Feynman–Hibbs effective potential and its free-energy bound

1. Premises and statement

P1. N identical structureless particles of mass m move in three dimensions. Their n = 3N Cartesian coordinates form a vector x. The Hamiltonian is H = −D∇² + U(x), with D = ħ²/(2m). The temperature is T, and β = 1/(k_B T).

P2. The box is periodic, with volume V. Ω is one cell of configuration space, of measure V^N, and L runs over the lattice vectors of that space. U is real, smooth and periodic, hence bounded with bounded derivatives. Write ‖U‖ = max|U|.

P3. Boltzmann statistics: Z = (1/N!) Tr e^(−βH), the trace running over periodic wave functions with no permutation symmetry imposed. The free energy is F = −β⁻¹ ln Z.

P4, for the pair form. U is a sum over pairs, and over their periodic images, of a potential u(r), where r is the length of the separation vector R. As a function of R, u is smooth and decays with its derivatives fast enough for the image sums to converge.

Define the thermal wavelength λ and a length a by

λ² = 2πħ²β/m = 4πDβ,   a² = ħ²β/(12m) = Dβ/6.   (1)

The Feynman–Hibbs potential W is the Gaussian average of U with variance a² per coordinate:

W(c) = ∫ g(ξ) U(c + ξ) dξ,   g(ξ) = (2πa²)^(−n/2) exp(−|ξ|²/(2a²)).   (2)

Integrals without limits run over the whole space. For any periodic potential φ the classical partition function and free energy are

Z_cl[φ] = (1/(N! λⁿ)) ∫_Ω e^(−βφ(c)) dc,   F_cl[φ] = −β⁻¹ ln Z_cl[φ].   (3)

Result. Under P1–P3,

F ≤ F_cl[W].   (4)

Under P4 as well, W is a sum of pair potentials w(r), and w = u₂ + O(ħ⁴) with

u₂(r) = u + (ħ²β/(24μ)) (u″ + 2u′/r),   (5)

where μ = m/2 is the reduced mass of a pair. Orders in ħ refer to fixed m, β, N, V and U.

Common starting point. Let ρ(x, x′; τ) be the kernel of e^(−τH) on the unbounded space, with U continued periodically. The variable τ is an inverse energy and runs from 0 to β. The periodic kernel is the sum over images, so

Z = (1/N!) Σ_L ∫_Ω ρ(x + L, x; β) dx.   (6)

Call the L = 0 term Z₀. Each route shows that ρ ≥ 0, which gives Z ≥ Z₀, and then that Z₀ ≥ Z_cl[W]. Since −ln is decreasing, (4) follows.

2. Route A: paths about their centroid

A1. Path integral. For bounded continuous U the Feynman–Kac formula gives

ρ(x, x′; β) = ∫ d[x] e^(−S − Φ),
S = (1/(4D)) ∫₀^β |dx/dτ|² dτ,   Φ = ∫₀^β U(x(τ)) dτ,   (7)

over paths from x′ to x. The free weight d[x] e^(−S) is a positive measure of total mass λ⁻ⁿ exp(−π|x − x′|²/λ²). Since Φ is real, ρ ≥ 0. The term Z₀ collects the closed paths.

A2. Modes. Split a closed path into its centroid c and a fluctuation ξ:

x(τ) = c + ξ(τ),   c = β⁻¹ ∫₀^β x(τ) dτ,
ξ(τ) = Σ_{k≥1} [A_k cos(2πkτ/β) + B_k sin(2πkτ/β)].

The sines and cosines are orthogonal on the interval, and each has mean square 1/2. Therefore

S = Σ_{k≥1} (|A_k|² + |B_k|²)/(2v_k),   v_k = Dβ/(π²k²).   (8)

S does not contain c. Under the free weight, the components of A_k and B_k are independent Gaussian variables of mean zero and variance v_k. Write ⟨…⟩ for the average over them.

Paths that differ by a lattice translation have equal weight. Each such family is counted once whether its starting point or its centroid is confined to Ω, so take the centroid. The change from paths to modes is linear, and its Jacobian is independent of U. Fix it by the case U = 0, for which Z₀ = V^N/(N! λⁿ). Then

Z₀ = (1/(N! λⁿ)) ∫_Ω ⟨e^(−Φ)⟩ dc,   Φ = ∫₀^β U(c + ξ(τ)) dτ.   (9)

A3. Width of a path. At fixed τ, each component of ξ(τ) is a sum of independent Gaussian variables, so it is Gaussian. Mode k contributes v_k(cos² + sin²) = v_k to its variance. With Σ 1/k² = π²/6,

Σ_{k≥1} v_k = Dβ/6 = ħ²β/(12m) = a².   (10)

Different components are independent. Thus ξ(τ) has the density g at every τ, and

⟨Φ⟩ = ∫₀^β dτ ∫ g(ξ) U(c + ξ) dξ = βW(c).   (11)

A4. Jensen's inequality. The exponential lies above each of its tangents. For real Φ and Φ₀,

e^(−Φ) ≥ e^(−Φ₀) [1 − (Φ − Φ₀)].   (12)

At each c choose Φ₀ = ⟨Φ⟩ and average. The linear term drops out:

⟨e^(−Φ)⟩ ≥ e^(−βW(c)).

Insert this in (9). The result is Z₀ ≥ Z_cl[W], which proves (4).

A5. Order of the gap. Put δ = Φ − ⟨Φ⟩, so that ⟨e^(−Φ)⟩ = e^(−βW) ⟨e^(−δ)⟩ and |δ| ≤ 2β‖U‖. Taylor's theorem gives

1 ≤ ⟨e^(−δ)⟩ ≤ 1 + ½ e^(2β‖U‖) ⟨δ²⟩.

Expand U about c. The term linear in ξ contributes nothing to Φ, because ξ integrates to zero over τ. If C₂ bounds the second directional derivatives of U, then |Φ − βU(c)| ≤ ½C₂ ∫₀^β |ξ|² dτ. A variance does not exceed the mean square about any other value, so the Cauchy–Schwarz inequality yields

⟨δ²⟩ ≤ ¼β²C₂² ⟨|ξ|⁴⟩ = ¼β²C₂² n(n + 2) a⁴.

Hence Z₀/Z_cl[W] = 1 + O(ħ⁴). By A1, each term of (6) with L ≠ 0 is at most Z₀ e^(2β‖U‖) exp(−π|L|²/λ²), and the sum of these vanishes faster than any power of ħ. Therefore

0 ≤ F_cl[W] − F = O(ħ⁴).   (13)

A6. Pair potential. The average (2) is linear in U, so it acts on each pair term separately. The separation of particles i and j fluctuates by η = ξ_i − ξ_j, the difference of two independent Gaussian three-vectors. Each component of η has variance

s² = 2a² = ħ²β/(12μ).   (14)

So w(r) = ⟨u(|R + η|)⟩. Take R + η as the integration variable, with length r′, and integrate over its direction:

w(r) = (1/(r s √(2π))) ∫₀^∞ r′ u(r′) [exp(−(r − r′)²/(2s²)) − exp(−(r + r′)²/(2s²))] dr′.   (15)

For the expansion, write u(|R + η|) as a Taylor polynomial in η. Odd moments vanish, and ⟨η_α η_γ⟩ is s² for α = γ and zero otherwise. Thus

w = u + (s²/2) ∇²u + Δ,   |Δ| ≤ C₄⟨|η|⁴⟩/24 = (5/8) C₄ s⁴,

where C₄ bounds the fourth directional derivatives of u and ⟨|η|⁴⟩ = 15s⁴. For a radial function ∂u/∂R_α = u′R_α/r. Differentiating again and summing over α gives ∇²u = u″ + 2u′/r. With s²/2 = ħ²β/(24μ), this is (5).

3. Route B: Bloch equation and maximum principle

B1. An enlarged equation. The kernel solves the Bloch equation

∂ρ/∂τ = D∇²ρ − Uρ,   ρ = δ(x − x′) at τ = 0.

Here δ is the Dirac function. Add an auxiliary variable y with n components. Let ∇ act on x and ∇_y on y. Define G(x, y, τ; x′) by

(M + U)G = 0,   M = ∂/∂τ − D∇² + x·∇_y,   (16)

with G = δ(x − x′) δ(y) at τ = 0 and decay at large x and y. Integrate (16) over y. The term x·∇_y G is a divergence and drops out, leaving the Bloch equation with its initial value. Hence

ρ(x, x′; τ) = ∫ G(x, y, τ; x′) dy.   (17)

B2. Maximum principle. Let U be bounded. Let f decay at large x and y, start from a non-negative function or measure, and satisfy (M + U)f ≥ 0 for τ > 0. The weak maximum principle for parabolic equations states that f ≥ 0.

The absence of second derivatives in y does no harm. Put f = e^(γτ) h with a constant γ > ‖U‖, so that (M + U + γ)h ≥ 0. At a negative minimum of h in 0 < τ ≤ β one would have ∂h/∂τ ≤ 0, ∇_y h = 0, ∇²h ≥ 0 and (U + γ)h < 0. The left side would be negative, a contradiction.

Applied to a difference of solutions with both signs, the principle gives uniqueness. Applied to G it gives G ≥ 0, and so ρ ≥ 0 by (17).

B3. Free solution. Let G₀ solve (16) with U = 0. It factorises over coordinates, so consider one. Multiply MG₀ = 0 by x, y, x², xy and y² in turn and integrate by parts. The means of x and y are x′ and x′τ. The variances and the covariance obey

dC_xx/dτ = 2D,   dC_xy/dτ = C_xx,   dC_yy/dτ = 2C_xy.

They start from zero, so C_xx = 2Dτ, C_xy = Dτ² and C_yy = 2Dτ³/3. In a Gaussian with these moments, y at fixed x has mean τ(x + x′)/2 and variance

C_yy − C_xy²/C_xx = Dτ³/6.

For n coordinates that Gaussian is

G₀ = (√3/(2πDτ²))ⁿ exp[−|x − x′|²/(4Dτ) − 3|y − τ(x + x′)/2|²/(Dτ³)].   (18)

Substitution confirms MG₀ = 0. The operator M is unchanged by shifts of y and τ. Uniqueness then gives the composition law, for 0 < t < τ:

∫∫ G₀(x, y − y′, τ − t; x″) G₀(x″, y′, t; x′) dx″ dy′ = G₀(x, y, τ; x′).   (19)

Now set x′ = x, τ = β and y = βc in (18). The exponent becomes −3|x − c|²/(Dβ), that of a Gaussian of variance Dβ/6 = a². Comparing prefactors,

βⁿ G₀(x, βc, β; x) = λ⁻ⁿ g(x − c).   (20)

B4. A comparison function. Let G₁ solve MG₁ = UG₀ with zero initial value. By Duhamel's principle,

G₁(x, y, τ; x′) = ∫₀^τ dt ∫∫ G₀(x, y − y′, τ − t; x″) U(x″) G₀(x″, y′, t; x′) dx″ dy′.   (21)

Define ψ = G₁/G₀. Since G₀ > 0, (19) and (21) give |ψ| ≤ τ‖U‖.

For any smooth f, the product rule and MG₀ = 0 give M(G₀f) = G₀ M′f, where

M′f = ∂f/∂τ + x·∇_y f − D∇²f − 2D (∇ ln G₀)·∇f.

The equation for G₁ therefore reads M′ψ = U. The chain rule gives

M′e^(−ψ) = −e^(−ψ) (M′ψ + D|∇ψ|²) = −e^(−ψ) (U + D|∇ψ|²).

Multiply by G₀ and add UG₀e^(−ψ). The potential cancels:

(M + U)(G₀e^(−ψ)) = −D|∇ψ|² G₀e^(−ψ) ≤ 0.   (22)

B5. Comparison. By (16) and (22), f = G − G₀e^(−ψ) satisfies (M + U)f ≥ 0. Both G and G₀e^(−ψ) lie between e^(−τ‖U‖)G₀ and e^(τ‖U‖)G₀: the first by B2, the second by the bound on ψ. So f decays at large x and y, and the integral of |f| tends to zero as τ → 0. The maximum principle gives

G ≥ G₀e^(−ψ).   (23)

B6. Trace. Insert (23) in (17), set x′ = x and τ = β, substitute y = βc and use (20):

Z₀ ≥ (1/(N! λⁿ)) ∫_Ω dx ∫ dc g(x − c) e^(−ψ(x, c)).

Here ψ(x, c) stands for ψ(x, βc, β; x). Shifting x, x′ and y by L, L and τL leaves the equations and initial values of G₀ and G₁ unchanged. The integrand is thus invariant under a joint shift of x and c by L, and the restriction to Ω can be moved from x to c:

Z₀ ≥ (1/(N! λⁿ)) ∫_Ω dc ∫ dx g(x − c) e^(−ψ(x, c)).   (24)

The mean of ψ with the weight g is, by (20),

∫ g(x − c) ψ(x, c) dx = λⁿβⁿ ∫ G₁(x, βc, β; x) dx.

Insert (21) and integrate over x and y′ first. The two free kernels now compose in the opposite order, with x as the intermediate point. By (19),

∫∫ G₀(x″, y′, t; x) G₀(x, βc − y′, β − t; x″) dx dy′ = G₀(x″, βc, β; x″).

This is independent of t, so the t integral supplies a factor β. Using (20) once more,

∫ g(x − c) ψ(x, c) dx = β ∫ g(x″ − c) U(x″) dx″ = βW(c).   (25)

The weight g is positive and normalised. The weighted arithmetic mean of e^(−ψ) is at least its geometric mean, which by (25) is e^(−βW(c)). Then (24) gives Z₀ ≥ Z_cl[W], which proves (4).

B7. Pair potential. Regard W as a function of the variance a². The Gaussian in (2) is a heat kernel, so

∂W/∂(a²) = ½∇²W,   W = U at a² = 0.

The equation is linear, and each pair term evolves separately. On a function of the separation R of particles i and j, the Laplacian reduces to ∇_i² + ∇_j² = 2∇_R². In terms of s² = 2a² = ħ²β/(12μ),

∂w/∂(s²) = ½∇_R² w = (1/(2r)) ∂²(rw)/∂r²,   w = u at s² = 0.   (26)

The first derivative at s² = 0 is (ru)″/(2r) = ½(u″ + 2u′/r). The second derivative is ¼∇_R⁴w. This is a Gaussian average of ¼∇_R⁴u, so its magnitude is at most ¼ max|∇_R⁴u|. Taylor's theorem in s² gives

w = u + (s²/2)(u″ + 2u′/r) + Δ,   |Δ| ≤ (s⁴/8) max|∇_R⁴u|,

which is (5).

4. What each route assumes

Both routes. The kinetic energy is quadratic in the momenta with constant mass, and U acts by multiplication (P1). Both start from the image sum (6) and use the convexity of the exponential. Neither expands in ħ to reach (4), so the bound holds at every temperature and density under P1–P3.

Route A. It takes the Feynman–Kac formula as given: a positive measure on paths, with a Gaussian free part that the Fourier modes diagonalise. Positivity of this measure is the condition for Jensen's inequality. The factor 1/12 comes from the mode sum (10). No derivative of U enters before A5. The estimate (13) uses bounded second derivatives and the choice of the centroid as reference point, which removes the term linear in ξ.

Route B. It uses no measure on paths and no modes. It takes as given that (16) has decaying solutions, smooth for τ > 0, and that the maximum principle and Duhamel's principle apply to them. The sign in (22) rests on D > 0. Boundedness of U enters in the maximum principle and in the control of ψ as τ → 0. The factor 1/12 comes from the conditional variance Dτ³/6. The inequality of means is applied to an n-dimensional integral, and the bound (24) that precedes it is at least as sharp as (4).

Statistics. For spinless bosons, (6) gains terms ρ(Px + L, x; β), with P a permutation of the particles. These are non-negative, so Z ≥ Z₀ and (4) still hold. For fermions the odd permutations enter with a minus sign, and the step Z ≥ Z₀ does not follow.

The core of the potential. At small r′ the integrand of (15) is proportional to r′²u(r′). For a repulsive core u ∝ r^(−p) with p ≥ 3, which violates P4, the integral diverges at every r. Then W is infinite and (4) says nothing, although u₂ is finite for r > 0.

The truncation. Both routes reach (5) through bounded fourth derivatives of u. By (13) and the estimates of Δ, the classical free energy computed with u₂ agrees with F through order ħ². The inequality, however, was proved for w. Since F_cl increases with the potential, it would pass to u₂ if u₂ ≥ w at every r. The model below does not meet that condition.

5. A model for liquid CH₄ at 110 K

Take structureless particles with the mass of CH₄, m = 16.04 amu, at T = 110 K. From (1) and (14),

λ = 41.6 pm,   a = 4.79 pm,   s = 6.77 pm.

Assume a pair potential that satisfies P4:

u = ε [e^(2b(1 − z²)) − 2e^(b(1 − z²))],   z = r/r₀.   (27)

Its minimum is −ε at r₀. The assumed parameters are ε/k_B = 150 K, r₀ = 0.42 nm and b = 3. All numbers that follow belong to this model.

Pair potential. Put σ = s²/r₀² = 2.60 × 10⁻⁴. Each term of (27) is a multiple of e^(−pz²), with p = 2b or p = b. Completing the square in each Cartesian component shows that the Gaussian average replaces

e^(−pz²)   by   (1 + 2pσ)^(−3/2) exp(−pz²/(1 + 2pσ)).

This gives w in closed form. Equation (5) instead multiplies e^(−pz²) by 1 + σ(2p²z² − 3p). The energies below are divided by k_B and given in kelvin.

z = 0.9:   u = −61.46,   u₂ − u = 4.14,   w − u₂ = 0.0086
z = 1.0:   u = −150.0,   u₂ − u = 1.40,   w − u₂ = 0.0079
z = 1.2:   u = −69.44,   u₂ − u = −0.114,   w − u₂ = 0.0018
z = 1.5:   u = −6.972,   u₂ − u = −0.0546,   w − u₂ = −8.5 × 10⁻⁵

The remainder w − u₂ takes both signs. At r₀ it is less than a hundredth of the second-order term. The minimum of w lies 0.71 pm farther out than that of u, and its depth divided by k_B is 148.6 K.

Harmonic cage. Let one particle move among an assumed number ν = 12 of fixed neighbours, spread uniformly over a sphere of radius r₀. Average the Taylor expansion of u over directions. A displacement d from the centre then raises the energy by (ν/6)∇²u(r₀)d² to second order. Since ∇²u(r₀) = 8b²ε/r₀², the force constant is

κ = 8νb²ε/(3r₀²) = 3.38 N/m.

Take U = κ|x|²/2 on the whole space. This well lies outside P2, so check (4) directly. Put θ = βħ√(κ/m) = 0.782. From (2), W = U + 3κa²/2, so

β(F_cl[W] − F_cl[U]) = θ²/8.

The oscillator levels give Z = [2 sinh(θ/2)]⁻³, while Z_cl[U] = θ⁻³. The product formula for sinh gives

β(F − F_cl[U]) = 3 ln[sinh(θ/2)/(θ/2)] = 3 Σ_{k≥1} ln(1 + t_k),   t_k = θ²/(4π²k²).

Use t − t²/2 ≤ ln(1 + t) ≤ t, with Σ t_k = θ²/24 and Σ t_k²/2 = (θ²/24)²/5. Then

0 ≤ β(F_cl[W] − F) ≤ (3/5)(θ²/24)².

Per mole of particles, F − F_cl[U] is 69.62 J/mol and F_cl[W] − F_cl[U] is 69.98 J/mol. The gap is 0.35 J/mol.

The Feynman–Hibbs correction F_cl[W] − F_cl[U] lies above the exact correction F − F_cl[U] at every temperature in the figure, drawn for the harmonic cage with m = 16.04 amu and κ = 3.38 N/m held fixed. At high temperature both corrections fall as 1/T, while the gap between them approaches its upper limit (3/5)(θ²/24)²/β and falls as 1/T³. Well below 86 K, where θ = 1, the gap becomes comparable to the correction itself, so (4) still holds but is no longer tight.

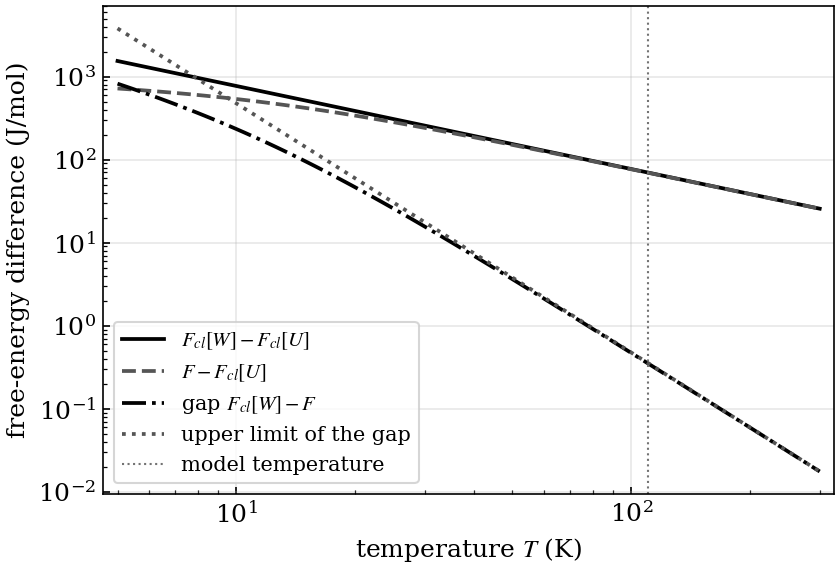

Periodic cage. For a case within P1–P3, put one particle in a cubic box of assumed side r₀, in an assumed potential with the same curvature at its minimum:

U = U₀ Σ_α (1 − cos qx_α),   q = 2π/r₀,   U₀ = κ/q².

The average (2) multiplies each cosine by exp(−q²a²/2). With I₀ the modified Bessel function, (3) gives

Z_cl[W] = [(r₀/λ) e^(−βU₀) I₀(βU₀ exp(−q²a²/2))]³,

and Z_cl[U] is the same expression without the factor exp(−q²a²/2). The quantum problem separates into three equal ones. In the plane waves e^(ikqx), k an integer, each has diagonal elements Dq²k² + U₀ and elements −U₀/2 between adjacent k. Numerical diagonalisation gives F − F_cl[U] = 65.95 J/mol, against F_cl[W] − F_cl[U] = 66.27 J/mol. So F lies below F_cl[W] by 0.32 J/mol, as (4) requires, and this gap is less than a hundredth of the quantum correction.